## Exponential barrier to back-diffusion against a purge flow

An idle precursor line is joined at one end to a manifold that contains titanium tetrachloride vapour, TiCl₄. Argon enters at the other end and flows towards the manifold. TiCl₄ diffuses into the line against this flow. The derivation below gives the steady TiCl₄ fraction at the argon inlet and shows which operating quantities set it.

### Premises and conventions

The line is a straight tube of cross-section $A$ and length $L$. The coordinate $z$ runs upstream from the source at $z=0$ to the argon inlet at $z=L$. Fluxes are numbers of molecules per area and time, counted positive towards $+z$. The purge therefore has a negative flux, written $-\Gamma$ with $\Gamma>0$. Species 1 is TiCl₄, species 2 is argon, and $x$ is the mole fraction of TiCl₄.

1. The gas is ideal, with one temperature $T$ throughout. Its number density is $n=p/(k_BT)$.
2. The gas is a continuum: the mean free path is much smaller than the tube radius.
3. The state is steady. There is no reaction or condensation, and the walls have no net uptake or release.
4. The source holds the mole fraction at $x(0)=x_s$.
5. No TiCl₄ crosses the inlet plane $z=L$ in either direction: the argon arrives clean, and nothing at the inlet removes TiCl₄.
6. Velocity and mole fraction are uniform over each cross-section. This premise is replaced by a parabolic velocity profile in a later section.
7. Diffusion is driven by the gradient of the mole fraction. Thermal diffusion and pressure diffusion are left out.

The mean purge speed $u$ is the magnitude of the number-averaged gas velocity, so $\Gamma=nu$. The throughput is defined at the gas temperature $T$:

$$
Q=p\,u\,A=k_BT\,\Gamma A .
$$

In a steady state at one temperature, $Q$ measures the number of molecules that pass per unit time.

### Why $pD$ does not depend on pressure

The diffusion coefficient follows from the momentum that the two gases exchange. Let the molecules be rigid spheres whose centres are a distance $d$ apart on contact. Let each species have a Maxwellian velocity distribution at temperature $T$ about its own mean velocity, $v_1$ or $v_2$. The difference $w=v_1-v_2$ is small compared with the thermal speeds. The reduced mass is $\mu=m_1m_2/(m_1+m_2)$.

**Momentum lost in one collision.** A collision with relative velocity $\mathbf g$ and impact parameter $b$ turns $\mathbf g$ through an angle $\chi$, where $b=d\cos(\chi/2)$. Hence $\cos\chi=2b^2/d^2-1$. After averaging over the azimuth, molecule 1 loses the momentum $\mu\mathbf g(1-\cos\chi)$. Summing over impact parameters gives the cross-section for momentum transfer:

$$
\int_0^d 2\pi b\,(1-\cos\chi)\,db=\int_0^d 2\pi b\left(2-\frac{2b^2}{d^2}\right)db=\pi d^2 .
$$

**Momentum lost per volume and time.** Collisions at relative speed $g$ occur at a rate proportional to $n_1n_2g$. Species 1 therefore loses momentum along $z$ at the rate

$$
\mathcal R=n_1n_2\,\pi d^2\mu\,\langle g\,g_z\rangle .
$$

The relative velocity has a Gaussian distribution centred on $w$, with variance $k_BT/\mu$ in each direction. To first order in $w$, this distribution is the centred one multiplied by $1+\mu g_zw/(k_BT)$. The centred part contributes zero by symmetry. Isotropy replaces $g_z^2$ by $g^2/3$, so that

$$
\langle g\,g_z\rangle=\frac{\mu w}{3k_BT}\,\langle g^3\rangle_0 .
$$

For the centred Gaussian,

$$
\langle g^3\rangle_0=\frac{4k_BT}{\mu}\,\bar g,
\qquad
\bar g=\sqrt{\frac{8k_BT}{\pi\mu}} .
$$

The exchange rate is therefore

$$
\mathcal R=\frac43\,n_1n_2\,\pi d^2\mu\,\bar g\,(v_1-v_2).
$$

**Force balance.** Consider a gas at uniform total pressure, with inertia and viscous stress left out of the balance for species 1. The gradient of its partial pressure $p_1=xnk_BT$ then balances the exchange:

$$
nk_BT\frac{dx}{dz}=-\frac43\,n^2x(1-x)\,\pi d^2\mu\,\bar g\,(v_1-v_2).
$$

Let $v=xv_1+(1-x)v_2$ be the number-averaged velocity. Then $v_1-v=(1-x)(v_1-v_2)$, and the diffusive flux relative to $v$ is

$$
nx(v_1-v)=nx(1-x)(v_1-v_2)=-nD\frac{dx}{dz},
$$

with

$$
D=\frac{3k_BT}{4\pi n d^2\mu\bar g}
=\frac{3}{8nd^2}\sqrt{\frac{k_BT}{2\pi\mu}} .
$$

Multiplication by $p=nk_BT$ removes the density:

$$
pD=\frac{3k_BT}{8d^2}\sqrt{\frac{k_BT}{2\pi\mu}} .
$$

At fixed temperature, and for a given pair of gases, $pD$ is a constant of this model. Neither the pressure nor the mole fraction appears in it. By premise 7, the same flux law is applied locally when $p$ varies along the tube.

### The steady profile

The TiCl₄ flux is the sum of what the purge carries and what diffuses:

$$
J=-\Gamma x-nD\frac{dx}{dz}.
$$

Premise 3 makes $J$ the same at every cross-section, because no TiCl₄ is created, lost or stored between two sections. Premise 5 makes it zero at $z=L$. Hence $J=0$ along the whole line, and

$$
\frac{dx}{dz}=-\frac{\Gamma}{nD}\,x .
$$

The argon flux is also the same at every cross-section. Since the TiCl₄ flux is zero, the total flux $-\Gamma$ equals the argon flux and is constant. The product $nD=pD/(k_BT)$ is constant as well. The equation therefore has a constant coefficient, and the condition $x(0)=x_s$ selects

$$
x(z)=x_s\exp\left(-\frac{\Gamma z}{nD}\right).
$$

At the inlet,

$$
\boxed{\;\frac{x(L)}{x_s}=e^{-P},\qquad
P=\frac{\Gamma L}{nD}=\frac{uL}{D}=\frac{QL}{A\,(pD)}\;}
$$

The number $P$ is the Péclet number of the line. The derivation did not require $x$ to be small.

The balance has a mechanical reading. Since $J=0$, the TiCl₄ has zero mean velocity while argon streams past it. The drag of the argon pushes the TiCl₄ towards the source, and the gradient of its partial pressure pushes it upstream. The two forces cancel at every cross-section.

### What the pressure changes and what it leaves unchanged

At fixed $Q$, $T$, $A$ and $L$, a rise in pressure by some factor lowers $u=Q/(pA)$ by that factor. It lowers $D$ by the same factor. The ratio $u/D$, and with it the suppression, stays unchanged.

This also covers a pressure drop along the tube. Both $u$ and $D$ then vary with $z$, but their ratio does not:

$$
\int_0^L\frac{u(z)}{D(z)}\,dz=\int_0^L\frac{Q/(p(z)A)}{(pD)/p(z)}\,dz=\frac{QL}{A(pD)} .
$$

The independence belongs to fixed throughput. At fixed velocity $u$, the exponent $uL/D=p\,uL/(pD)$ grows in proportion to the pressure.

Pressure also sets how quickly the profile develops. Take a dilute impurity, uniform pressure and a line that is clean at time $t=0$. Conservation of TiCl₄ gives

$$
\frac{\partial x}{\partial t}=u\frac{\partial x}{\partial z}+D\frac{\partial^2x}{\partial z^2}.
$$

With $\zeta=z/L$ and $\tau=Dt/L^2$, this becomes

$$
\frac{\partial x}{\partial\tau}=P\frac{\partial x}{\partial\zeta}+\frac{\partial^2x}{\partial\zeta^2},
$$

with $x=x_s$ at $\zeta=0$ and $Px+\partial x/\partial\zeta=0$ at $\zeta=1$. The pressure does not appear in this scaled problem. For a given $P$, a given stage of the approach to the steady state is reached at a given $\tau$, hence at a time proportional to $L^2/D$. At fixed $Q$, $T$, $A$ and $L$, $P$ is the same at every pressure, and this time is proportional to $p$.

### The role of the inlet condition

Premise 5 fixed the constant $J$. For another constant value of $J$, the first-order equation for $x$ integrates to

$$
x(L)=x_se^{-P}-\frac{J}{\Gamma}\left(1-e^{-P}\right),
$$

where $-\Gamma$ remains the total flux of both gases. Two cases follow.

**Impure argon.** If the feed carries TiCl₄ at a mole fraction $x_f$, then $J=-\Gamma x_f$ and

$$
x(L)=x_f+(x_s-x_f)e^{-P}.
$$

As $P$ grows, the inlet fraction tends to $x_f$. The purge suppresses the excess over the feed, not the impurity that the feed brings.

**Absorbing inlet.** If a surface at $z=L$ holds $x(L)=0$, TiCl₄ reaches it with the flux

$$
J=\frac{\Gamma x_s}{e^{P}-1}.
$$

A zero mole fraction at the inlet is thus compatible with a finite arrival of TiCl₄. The simple exponential profile belongs to a line without such a sink.

### A parabolic velocity profile

Let the tube be circular with radius $a$, and let the impurity be dilute at uniform pressure. Let the purge have the laminar speed profile $u\,W(s)$, where $W(s)=2(1-s^2)$ and $s=r/a$. The average of $W$ over the cross-section is 1, so $u$ remains the mean speed. Conservation of TiCl₄ in the steady state reads

$$
uW\frac{\partial x}{\partial z}+D\nabla^2x=0 .
$$

A solution that decays upstream has the form $x\propto f(s)\,e^{-\beta z/a}$. Inserting it gives

$$
\frac1s\frac{d}{ds}\left(s\frac{df}{ds}\right)+\beta^2f-\beta P_aWf=0,
\qquad
P_a=\frac{ua}{D}=\frac{Q}{\pi a\,(pD)} .
$$

The function $f$ is regular on the axis, and the impermeable wall requires $f'(1)=0$. The problem contains one parameter, $P_a$, and $P_a$ does not depend on pressure at fixed $Q$. The decay constant $\beta$ therefore does not depend on pressure either.

Denote the average over the cross-section by $\langle f\rangle=\int_0^1 2s f\,ds$. The radial derivative term averages to zero because $f'(1)=0$. For $\beta\neq0$ this leaves

$$
\beta\langle f\rangle=P_a\langle Wf\rangle ,
$$

which is the condition of zero net TiCl₄ flux.

For small $P_a$, write $f=1+P_a^2f_1+\dots$ with $\langle f_1\rangle=0$. At lowest order $\beta=P_a$, which is the earlier result. At the next order,

$$
\frac1s\frac{d}{ds}\left(s\frac{df_1}{ds}\right)=W-1=1-2s^2 .
$$

The solution with $f_1'(1)=0$ and zero average is

$$
f_1=\frac{s^2}{4}-\frac{s^4}{8}-\frac1{12}.
$$

Its weighted average is $\langle Wf_1\rangle=-1/48$, so

$$
\beta=P_a\left(1-\frac{P_a^2}{48}+O(P_a^4)\right).
$$

Let the source have the radial profile $f(s)$ of this solution. The ratio of averaged mole fractions is then

$$
\frac{\langle x\rangle(L)}{\langle x\rangle(0)}=e^{-\beta L/a}
\simeq\exp\left[-P\left(1-\frac{P_a^2}{48}\right)\right].
$$

To this order, the parabolic profile weakens the barrier.

### Numerical illustration: TiCl₄ against argon

A line of radius 5 mm and length 0.3 m is held at 350 K. The argon throughput at this temperature is 0.002 Pa m³/s, and the TiCl₄ mole fraction at the source is 0.01. The molecular masses are 189.67 amu for TiCl₄ and 39.95 amu for argon. The contact distance is an assumed model parameter, $d=$ 0.5 nm, so the results are those of the rigid-sphere model.

The reduced mass is 33.0 amu, and the formula for $pD$ gives 0.859 Pa m²/s. With $A=\pi a^2=$ 78.5 mm², the Péclet number is

$P=QL/(A\,pD)=$ 8.90.

The suppression factor is $e^{-P}=$ 1.37 × 10⁻⁴, and the TiCl₄ mole fraction at the argon inlet is 1.37 × 10⁻⁶.

Two line pressures at the same throughput give:

| Quantity | First case | Second case |
|---|---:|---:|
| Pressure (kPa) | 1 | 10 |
| Purge speed $u$ (mm/s) | 25.5 | 2.55 |
| Diffusion coefficient $D$ (cm²/s) | 8.59 | 0.859 |
| Exponent $uL/D$ | 8.90 | 8.90 |
| Diffusion time $L^2/D$ (s) | 105 | 1050 |

The speed and the diffusion coefficient change together, and the exponent stays the same. The diffusion time grows in proportion to the pressure.

At fixed throughput the suppression factor $x(L)/x_s$ is the same at every line pressure, whereas at fixed purge speed it falls exponentially as the pressure rises. The plot shows both cases for this line, of radius 5 mm and length 0.3 m at 350 K, with $Q=$ 0.002 Pa m³/s held fixed in one and $u=$ 25.5 mm/s in the other. The curves cross at 1 kPa, where this speed and this throughput describe the same flow.

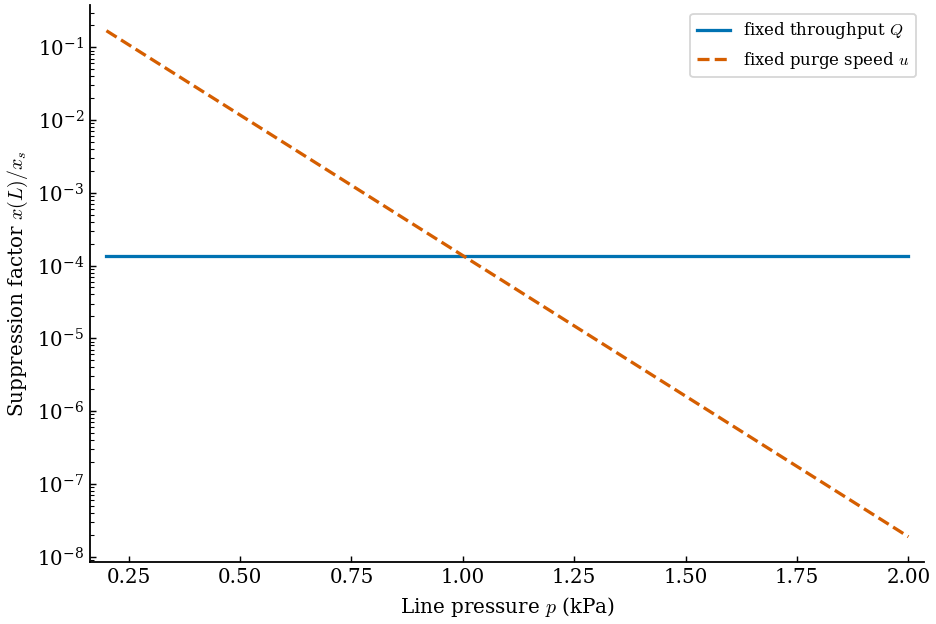

The continuum premise can be checked at the lower pressure. A dilute TiCl₄ molecule has mean speed $\sqrt{8k_BT/(\pi m_1)}$ and meets argon at the rate $n\pi d^2\bar g$. Its mean free path is the quotient, $\sqrt{\mu/m_1}/(n\pi d^2)=$ 2.57 µm, which is less than a hundredth of the tube radius. The relative drift of the two gases is less than a thousandth of $\bar g$, as the linear expansion in $w$ requires.

For the parabolic velocity profile, $P_a=$ 0.148. The correction $P_a^2/48$ raises the inlet fraction by 0.408 % of its value.

Solving the boxed result for the throughput gives $Q=(A\,pD/L)\ln(x_s/x(L))$. A suppression factor of 10⁻⁶ in this line therefore needs a throughput of 0.00311 Pa m³/s, at either of the two pressures.